Dear colleague,

The density profile of a planar liquid–vapour interface and its energy per unit area both follow from one first integral of a variational problem. I will derive that integral, solve it for a quartic free energy, and put in numbers for a model of CO₂ just below its critical temperature.

My premises are these. A one-component fluid is held at a temperature T at which liquid and vapour coexist, with chemical potential μ and pressure p. There is no external field, and the number density n varies along the normal x to the interface and is uniform in its plane. I write φ = n − n_c, where n_c is the critical density, and a prime means d/dx. The uniform fluid has a smooth Helmholtz free energy per volume a(n), defined also between the coexisting densities, and I set

f(φ) = a(n) − μn + p.

The vapour has φ = φ₋ and the liquid has φ = φ₊ > φ₋. In each phase μ = da/dn and p = μn − a, so f and df/dφ vanish at both values. I take the two phases to be the stable ones: f is positive at every other φ, and d²f/dφ² > 0 at φ₋ and φ₊. A density gradient costs Kφ′²/2 per volume, with a constant K > 0. Since either bulk phase has the grand potential −p per volume, the excess grand potential per unit area is

F[φ] = ∫ L dx,   L = Kφ′²/2 + f(φ).   (1)

Integrals over x run from −∞ to +∞. A profile is admissible if it is twice continuously differentiable, has finite F, and tends to φ₋ as x → −∞ and to φ₊ as x → +∞. My last premise is the mean-field one: the equilibrium profile is the admissible profile of least F, and that least value is the interface energy σ.

First I need the condition for a minimum, for any smooth L(φ, φ′). Replace φ by φ + εη, where η(x) is smooth and vanishes outside a finite interval. At a minimum the derivative of F with respect to ε vanishes at ε = 0:

0 = ∫ [η ∂L/∂φ + η′ ∂L/∂φ′] dx = ∫ η [∂L/∂φ − d/dx(∂L/∂φ′)] dx.

The second form comes from an integration by parts, with no boundary term because η vanishes at the ends. If the last bracket were nonzero at some point, continuity would keep its sign fixed nearby, and a bump η ≥ 0 confined to that neighbourhood would give a nonzero integral. The bracket therefore vanishes, which is the Euler–Lagrange equation:

d/dx(∂L/∂φ′) = ∂L/∂φ.   (2)

For the L of (1) it reads Kφ″ = df/dφ.

Now use the fact that L does not contain x explicitly. Define H = φ′ ∂L/∂φ′ − L and differentiate along a profile. The product rule for the first term and the chain rule for the second give

dH/dx = φ″ ∂L/∂φ′ + φ′ d/dx(∂L/∂φ′) − φ′ ∂L/∂φ − φ″ ∂L/∂φ′.

The terms in φ″ cancel, leaving

dH/dx = φ′ [d/dx(∂L/∂φ′) − ∂L/∂φ].   (3)

By (2) the right side is zero, so

φ′ ∂L/∂φ′ − L = C,   (4)

with C a constant. This is the Beltrami identity. Equation (3) also gives the converse: a profile obeying (4) obeys (2) wherever φ′ ≠ 0.

For our L, equation (4) is Kφ′²/2 − f = C, and the boundary conditions fix C. Far from the interface f tends to zero, so Kφ′²/2 tends to C, which cannot then be negative. If C were positive, the slope would tend to a nonzero value and φ could have no finite limit. Hence C = 0 and

Kφ′²/2 = f(φ).   (5)

At each point of the interface the gradient term and the local term contribute equally to L.

To take the square root I need the sign of φ′. Suppose that φ′ vanished at some point. By (5), f would vanish there too, so φ would equal φ₋ or φ₊. The constant function with that value solves Kφ″ = df/dφ with the same value and slope at that point. By the uniqueness theorem for ordinary differential equations, which applies because f is smooth, the profile would be that constant, contrary to the boundary conditions. So φ′ keeps one sign, and it is positive because φ₊ > φ₋. Thus φ′ = √(2f/K), and separating the variables gives

x − x₀ = ∫ √[K/(2f(ψ))] dψ,   with ψ from φₘ to φ,   (6)

where φₘ = (φ₋ + φ₊)/2 and x₀ is the position at which the profile takes that value. The constant x₀ is free, since a translation leaves F unchanged.

Near either bulk value f is quadratic in the distance from that value, so the integrand of (6) behaves as ξ divided by this distance, where

ξ = √[K/(d²f/dφ²)]   (7)

is evaluated in the phase concerned. The integral diverges logarithmically at both ends. Equation (6) therefore defines a profile on the whole x axis, and this profile approaches each bulk value exponentially, with decay length ξ.

You can find its energy without doing the integral (6). By (5), L = Kφ′², and because φ rises monotonically it can serve as the integration variable, with φ′ dx = dφ:

σ = ∫ Kφ′² dx = ∫ √(2Kf) dφ,   with φ from φ₋ to φ₊.   (8)

To justify calling this σ, I must show that it is the minimum of F, since (2) is a condition for a stationary value. For any admissible profile, completing the square in (1) gives

L = ½ [√K φ′ − √(2f)]² + √(2Kf) φ′.

The last term is dG(φ(x))/dx, where G is an antiderivative of √(2Kf) with respect to φ. Its integral is G(φ₊) − G(φ₋), which is the right side of (8), whether or not the profile is monotonic. The square is non-negative and vanishes when φ′ = √(2f/K). So no admissible profile has an F below (8), and the profile (6) attains that value.

Now take the quartic double well

f = (b/4)(φ² − φ₀²)²,   (9)

with b > 0 and φ₀ > 0, so that φ₊ = φ₀, φ₋ = −φ₀ and φₘ = 0. Between the wells the positive root is φ′ = √(½b/K) (φ₀² − φ²). With u = φ/φ₀ this becomes u′ = (1 − u²)/w, where 1/w = φ₀√(½b/K). The integral of 1/(1 − u²) is artanh u, so with the origin chosen at x₀,

φ = φ₀ tanh(x/w),   w = (√2/φ₀) √(K/b).   (10)

In (8) the integrand is √(Kb/2) (φ₀² − φ²), and the integral of φ₀² − φ² from −φ₀ to φ₀ is 4φ₀³/3. Therefore

σ = (2/3) √(2Kb) φ₀³.   (11)

When you quote a width, you will need the relations between w and two other lengths. Since d²f/dφ² = 2bφ₀² in both wells, (7) gives ξ = w/2. The density passes from one tenth to nine tenths of its total rise between u = −4/5 and u = 4/5, over the distance

d = 2w artanh(4/5) = w ln 9.

You can also invert the results. With the density difference Δn = 2φ₀, equations (10) and (11) give

K = 3σw/Δn²,   b = 24σ/(wΔn⁴),

so the interface energy, the width and the density difference together determine both coefficients of the model.

To connect b and φ₀ with the critical point, I take the van der Waals free energy

a(n) = nk_BT {ln[nΛ³/(1 − nv)] − 1} − λn².

Here k_B is Boltzmann's constant, Λ is the thermal wavelength, v is the excluded volume per molecule and λ measures the attraction. Differentiating twice gives

d²a/dn² = k_BT/[n(1 − nv)²] − 2λ.

At the critical temperature T_c and density n_c, the second and third derivatives of a vanish. The third vanishes at the maximum of n(1 − nv)², so n_c = 1/(3v), and the second then gives λ = 9k_BT_c/(8n_c). Put t = 1 − T/T_c and y = φ/n_c. Because f and a differ by a linear function of n, they have the same second derivative:

d²f/dφ² = [9k_BT_c/(4n_c)] [(1 − t)/(1 − 3y²/4 + y³/4) − 1].   (12)

Write y = z√t and f = n_c k_BT_c t² g(z), and let t tend to zero from above at fixed z. Equation (12) becomes

d²g/dz² = 27z²/16 − 9/4.

The limiting g is thus a quartic with leading term 9z⁴/64, no cubic term, and quadratic term −9z²/8. Coexistence requires two double zeros. The absence of a cubic term places them symmetrically about z = 0, and the quadratic term then fixes g = (9/64)(z² − 4)². This is (9) with

φ₀ = 2n_c√t,   b = 9k_BT_c/(16n_c³).   (13)

I adopt this limiting quartic as the model's f at small positive t. I also take K to be independent of temperature and express it through a length ℓ, as K = k_BT_c ℓ²/n_c. Inserting (13) into (10) and (11) gives

w = (2√2/3) ℓ/√t,   σ = 4√2 n_c k_BT_c ℓ t^(3/2).   (14)

Reducing T_c − T by a factor of four therefore halves Δn, doubles w and divides σ by eight.

For the numbers, let this model fluid stand in for CO₂, with a molecular mass of 44 amu. I assume the round parameters T_c = 300 K, n_c = 6 nm⁻³ and ℓ = 0.3 nm, so the results belong to the model and are not measured properties of CO₂. These parameters give K = 6.21 × 10⁻⁶⁸ J m⁵.

At T = 297 K we have t = 0.010, and (13) gives φ₀ = 1.20 nm⁻³. The mass density rises from 351 kg/m³ in the vapour to 526 kg/m³ in the liquid. By (14) the tanh profile that joins them has w = 2.83 nm, so its tails decay over ξ = 1.41 nm and its thickness from one tenth to nine tenths of the rise is d = 6.21 nm. The interface energy is σ = 4.22 × 10⁻⁵ J/m², half of it from the gradient term and half from f.

The position x runs from vapour to liquid in the figure, which shows the mass density of the profile (10) at T = 288 K, 297 K and 299.25 K, with T_c, n_c and ℓ held at the values above. Each step towards T_c divides T_c − T by four, and you can see the density difference halve and the width double, while the midpoint stays at the critical value of 438 kg/m³. The vertical lines enclose the thickness d at 297 K.

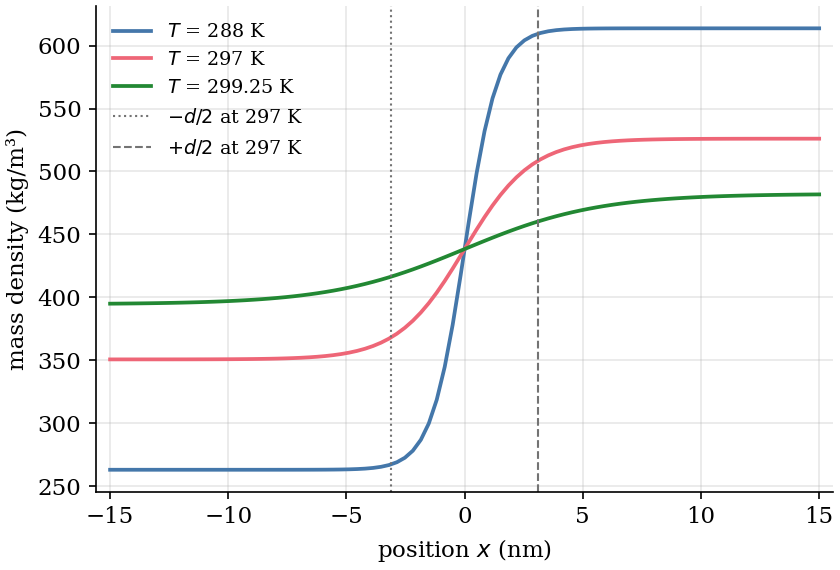

With best wishes,
Your colleague in theory